ESCAPE THROUGH A PLANAR SURFACE BARRIER

1. Result and conventions

Geometry
• The z axis is the outward surface normal. Solid: z < 0. Barrier layer: 0 < z < d. Vacuum: z > d.
• Entrance plane: z = 0. Exit plane: z = d.
• θ is the angle between an atom's velocity and +z at the entrance plane. Outward motion means 0 ≤ θ < π/2.

Energies
• An atom of mass M has potential energy V(z), a function of z alone and constant in time.
• V = 0 in the solid and V = U > 0 in the vacuum. Inside the layer 0 ≤ V(z) ≤ U.
• E = Mv²/2 is the kinetic energy at the entrance plane.

Counting
• One outward crossing of the entrance plane is one attempt.
• An atom that is turned back, scatters in the solid and comes again makes a new attempt.
• P(E) is the number of successful attempts divided by the number of all attempts, at internal energy E.

Claim
An outward-moving atom escapes if and only if

  E cos²θ > U.

If the velocities at the entrance plane are distributed isotropically over the outward hemisphere, then

  P(E) = 1 − U/E for E > U,
  P(E) = 0 for E ≤ U.

Model case
• Si recoils of E = 10 eV reach a planar model of a Si surface.
• The barrier height U = 4.5 eV is an assumed parameter. Numbers that contain it belong to the model.
• With M = 28.09 amu the internal speed is √(2E/M) = 8.29 km/s.
• The claim gives P = 0.550.

Two routes follow. Route A tracks single atoms and integrates over the directions that succeed. Route B computes the flux that is present in the vacuum and compares it with the flux that arrives from inside. Route B uses no escape angle.

2. Route A: trajectories and the escape cone

Step A1. Motion in the layer

The force is −dV/dz along z. It has no component parallel to the surface. Hence the parallel velocity v sin θ is conserved.

Along z, energy conservation reads

  M v_z(z)²/2 + V(z) = E_z,  E_z = E cos²θ.  (A1)

The right side is the value at z = 0, where V = 0 and v_z = v cos θ. Parallel kinetic energy E sin²θ stays in the parallel motion and does no work against the barrier.

Step A2. Escape condition

Case E_z > U. By (A1),

  M v_z²/2 = E_z − V(z) ≥ E_z − U > 0

throughout the layer. The normal velocity keeps its sign and stays above a positive bound. The atom reaches z = d in a finite time and leaves.

Case E_z < U. At z = d equation (A1) would demand M v_z²/2 = E_z − U < 0. No real velocity satisfies this. The atom does not reach the exit plane.

Case E_z = U. This is a single polar angle. It covers zero solid angle and adds nothing to an integral over directions. It is counted as no escape.

Therefore escape requires cos θ > √(U/E). For E ≤ U no outward direction satisfies this, since cos θ ≤ 1, and P = 0. For E > U the successful directions fill a cone around the normal with half-angle

  θc = arccos √(U/E).  (A2)

For the 10 eV recoils θc = 47.9°.

Two trajectories of the model case

θ = 30°:
• E_z = 7.50 eV, which exceeds U. The atom escapes.
• Normal energy in the vacuum: E_z − U = 3 eV.
• Parallel energy: E − E_z = 2.50 eV, unchanged.
• Exit angle: arctan √[(E − E_z)/(E_z − U)] = 42.4°. The path bends away from the normal, because normal velocity is lost and parallel velocity is kept.

θ = 60°:
• E_z = 2.50 eV, which is below U. The atom returns.
• Take a linear barrier V = Uz/d with an assumed width d = 0.2 nm. The turning point follows from V = E_z, so z_t = d E_z/U = 0.111 nm.
• The width d sets the place of the turn. It does not enter the escape condition.

Step A3. Weight of each direction

Let b be the number of atoms per unit volume and unit solid angle, at speed v, next to the entrance plane. Isotropy means that b is the same for all outward directions.

In a time dt, the atoms with directions in dΩ that cross an area S are those in an oblique cylinder of slant length v dt. Its height is v cos θ dt and its volume is S v cos θ dt. The flux in dΩ is therefore

  dJ = b v cos θ dΩ.  (A3)

The factor cos θ belongs to the crossing of a plane. An isotropic density does not produce an isotropic flux.

Step A4. Integration

Put μ = cos θ. After integration over azimuth, dΩ becomes 2π dμ.

All attempts:

  J_all = 2π b v ∫ μ dμ from 0 to 1 = π b v.

Successful attempts, for E > U:

  J_esc = 2π b v ∫ μ dμ from √(U/E) to 1 = π b v (1 − U/E).

Quotient:

  P(E) = J_esc/J_all = 1 − U/E.  (A4)

This is the claim. The density b, the speed v and the mass M cancel.

Step A5. Flux fraction and number fraction

Another question has another answer. Of the outward-moving atoms present in a small volume at the entrance plane, which fraction has a direction inside the cone? Here each solid angle counts equally:

  P_n = ∫ dμ from √(U/E) to 1 = 1 − √(U/E).

For 0 < U/E < 1 the root √(U/E) exceeds U/E, so P_n < P. In the model case P_n = 0.329 and P = 0.550. The flux favours directions near the normal, and these are the directions that succeed. An emitted yield is a number of crossings, so it takes P.

Values for the same assumed U

  E (eV)   θc (°)   P
  4   no cone   0
  5   18.4   0.100
  10   47.9   0.550
  20   61.7   0.775
  50   72.5   0.910

As E/U → ∞ the cone opens to the full hemisphere and P → 1.

The escaping fraction, counted by flux as P and by number as P_n, is plotted against the internal energy E for the assumed U = 4.5 eV. Both fractions are zero up to E = U and rise beyond it, with P above P_n throughout the rise.

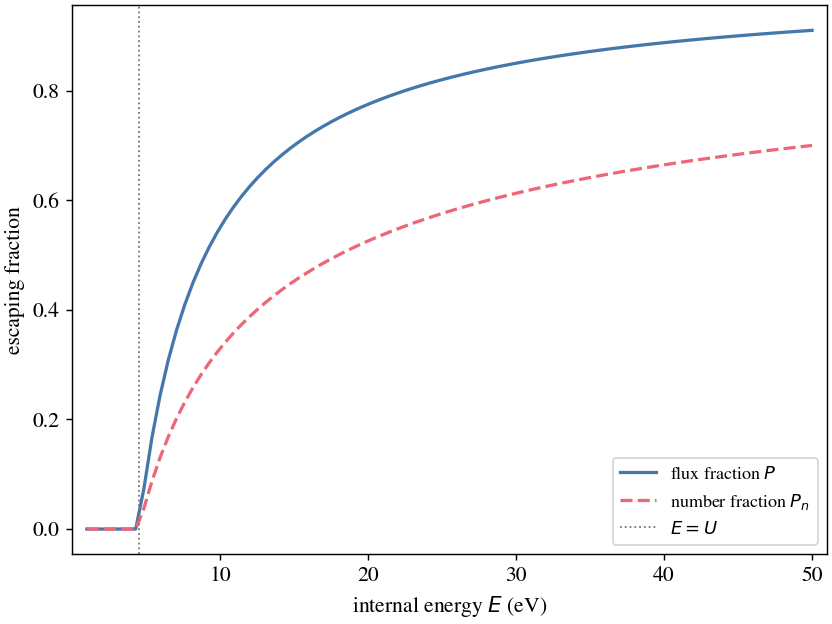

3. Route B: phase-space density and the vacuum flux

Step B1. Kinetic equation

Let f(z, v) be the number of atoms per unit volume and unit velocity-space volume. The state is steady and uniform along the surface. Atoms do not collide, appear or vanish in the layer. Conservation of atoms in phase space then gives

  v_z ∂f/∂z − (1/M)(dV/dz) ∂f/∂v_z = 0.  (B1)

Along a trajectory dz/dt = v_z and dv_z/dt = −(1/M) dV/dz. The left side of (B1) is the rate of change of f seen by the moving atom. So f is constant along each trajectory.

Step B2. Boundary condition inside

For outward velocities at z = 0 isotropy means that f depends on the speed alone. Write

  f(0, v) = F(ε),  ε = Mv²/2,  v_z > 0.  (B2)

F is any non-negative function for which the flux integrals below are finite. Nothing is demanded of the inward velocities at z = 0.

Step B3. Density in the vacuum

Take an outgoing velocity v′ at z = d, with v′_z > 0 and kinetic energy ε′. Follow its trajectory backwards in time, towards smaller z. Energy conservation gives

  M v_z²/2 = M v′_z²/2 + U − V(z) ≥ M v′_z²/2 > 0.

The backward path never stops in the layer. It reaches z = 0 with v_z > 0 and kinetic energy ε = ε′ + U. By B1 the density is carried along unchanged:

  f(d, v′) = F(ε′ + U),  v′_z > 0.  (B3)

Every outgoing vacuum state traces back to an outward state inside, and the density depends on ε′ alone. The outgoing distribution in the vacuum is again isotropic.

Step B4. Flux through a plane, resolved in energy

The outward flux through a plane is

  J = ∫ v_z f d³v over v_z > 0.

Split the velocity into v_z and the parallel vector v_t. At fixed v_t the kinetic energy changes by M v_z dv_z, hence v_z dv_z = dε/M. The weight v_z is absorbed into the energy element:

  J = (1/M) ∫ dε ∫ f d²v_t.

At kinetic energy ε, a state with v_z > 0 exists for each v_t with |v_t|² < 2ε/M. These vectors fill a disc of area 2πε/M. For a density that depends on energy alone,

  dJ/dε = (2π/M²) ε f.  (B4)

The flux per unit energy is the density times a disc area, divided by M, and the disc area is proportional to the local kinetic energy.

Step B5. The same energy slice on both sides

Inside, at z = 0:

  dJ_in/dε = (2π/M²) ε F(ε).

In the vacuum the local kinetic energy is ε′ = ε − U, and dε′ = dε. With (B3):

  dJ_out/dε = (2π/M²)(ε − U) F(ε), for ε > U.

For ε ≤ U there is no vacuum state with v′_z > 0, because its kinetic energy would have to be positive while ε − U is not. Then dJ_out/dε = 0.

Atoms keep their total energy ε in the layer, so the atoms in a vacuum slice come from the inside slice of equal ε. The quotient is

  P(ε) = (ε − U)/ε = 1 − U/ε, for ε > U.  (B5)

Step B6. One sharp energy

Let F vanish outside a band from E to E + δ, with E > U. The escaping fraction of the whole band is

  ∫ (ε − U) F dε / ∫ ε F dε.

This is an average of 1 − U/ε with the non-negative weight εF. It lies between 1 − U/E and 1 − U/(E + δ). For δ → 0 both bounds meet at 1 − U/E. The claim follows a second time.

In terms of speeds, P = (v′/v)², where v′ = √[2(E − U)/M] is the vacuum speed. In the model case v′ = 6.15 km/s and v = 8.29 km/s. The squared ratio is 0.550, equal to the value from the cone.

Step B7. What the vacuum side adds

Angular law. The outgoing density is isotropic, so the emitted flux per unit solid angle is proportional to cos θ′, with θ′ the exit angle. Since ∫ cos θ′ dΩ′ over the hemisphere equals π, the normalised law is cos θ′/π.

Check against Route A. Conserved parallel velocity means

  √E sin θ = √(E − U) sin θ′.

Square and differentiate:

  E sin θ cos θ dθ = (E − U) sin θ′ cos θ′ dθ′.

The left side is the internal flux weight times E. The right side is the cosine law in the vacuum, with the factor E − U. The cone 0 ≤ θ < θc is stretched over the full range 0 ≤ θ′ < π/2, and the ratio of the prefactors is again 1 − U/E.

Band of recoil energies. Let the outward flux per unit energy at z = 0 be constant between E₁ and E₂, with U < E₁ < E₂. The mean of (B5) is

  P_band = 1 − U ln(E₂/E₁)/(E₂ − E₁).

For E₁ = 8 eV and E₂ = 12 eV the model gives P_band = 0.544. This is below the value 0.550 at the midpoint 10 eV, because 1 − U/ε is a concave function of ε.

Emitted spectrum. Suppose the internal outward flux per unit energy is K/ε² for ε > U, with K constant. Multiply by (B5) and set ε = ε′ + U:

  dJ_out/dε′ = K ε′/(ε′ + U)³.

Its derivative is K(U − 2ε′)/(ε′ + U)⁴. It is positive below ε′ = U/2 and negative above. The spectrum peaks at ε′ = U/2, here 2.25 eV. The internal spectrum falls with energy throughout. The rise at small ε′ comes from the escape factor.

4. What each route assumes

Shared premises
• Classical motion of the atom.
• A planar, static barrier: V depends on z alone.
• No energy loss and no collision between entrance and exit planes.
• V(z) nowhere above its vacuum value U.
• Isotropy over the outward hemisphere at the entrance plane.

Route A in addition
• The weight cos θ, derived from the count of crossings in a short time.
• No steady state. The density b may change with time and with position along the surface. If it is isotropic at each point and instant, b cancels in each local quotient.
• No kinetic equation. The fate of each atom follows from its own E and θ.

Route B in addition
• A steady state, uniform along the surface, so that (B1) holds and both fluxes can be compared at equal times.
• A density F(ε) at the entrance plane. Its form is free, and a sharp energy is reached as a limit.
• No escape condition as input. The condition is replaced by the statement that each outgoing vacuum state traces back to an outward state inside.

Which premise carries which part

(i) Isotropy. Replace b by b₁ cosⁿθ, with n ≥ 0 and b₁ constant. The escape condition stands. Step A4 becomes a quotient of integrals of μⁿ⁺¹:

  P = 1 − (U/E)^(1 + n/2), for E > U.

n = 0 restores the claim. For n = 1 the model case gives 0.698. For n > 0 the escape fraction is larger than for n = 0, since U/E < 1 is raised to a higher power.

(ii) Barrier without a hump. Let V rise to a maximum U_m > U inside the layer and then fall to U.
• Route A: the atom must pass the maximum, so the condition is E cos²θ > U_m. Step A4 gives P = 1 − U_m/E for E > U_m.
• Route B: a vacuum state traces back to the solid if its normal energy exceeds U_m − U. Let no atoms arrive from the vacuum. The other outgoing states are then empty. At total energy ε the filled disc has |v_t|² < 2(ε − U_m)/M. Its area is proportional to ε − U_m, and P = 1 − U_m/ε.
• With an assumed U_m = 6 eV the fraction at 10 eV is 0.400. The kinetic energy in the vacuum remains E − U = 5.50 eV.

(iii) Planarity. Let the atom start at the centre of a spherically symmetric barrier that rises from 0 to U without a hump. It moves along a radius, and the force acts along its path. All of E is available against the barrier, so each atom with E > U escapes and the fraction is 1. The loss U/E in the planar case is due to the energy in the parallel motion.

5. Problems with solutions

Problem 1. At which internal energy does a fraction p of the outward flux escape, 0 < p < 1?
Solution. 1 − U/E = p gives E = U/(1 − p). For p = 1/2 this is E = 2U, here 9 eV.

Problem 2. Find the mean normal kinetic energy of the escaped atoms in the vacuum, averaged over the emitted flux.
Solution. The normal energy is (E − U) cos²θ′. With the cosine law the weight in μ′ = cos θ′ is 2μ′ dμ′. The mean is

  (E − U) ∫ 2μ′³ dμ′ from 0 to 1 = (E − U)/2.

For the 10 eV recoils this is 2.75 eV. The other half of E − U is parallel energy.

Problem 3. During an implant, an assumed total of 10¹⁵ outward crossings per cm² is made by 10 eV Si recoils. How many atoms leave, and how many crossings end in a return?
Solution. Leaving: the total times 1 − U/E, which is 5.50 × 10¹⁴ per cm². Returning: the total times U/E, which is 4.50 × 10¹⁴ per cm². The two add up to the total. The second number counts crossings, and one atom can contribute to it more than once.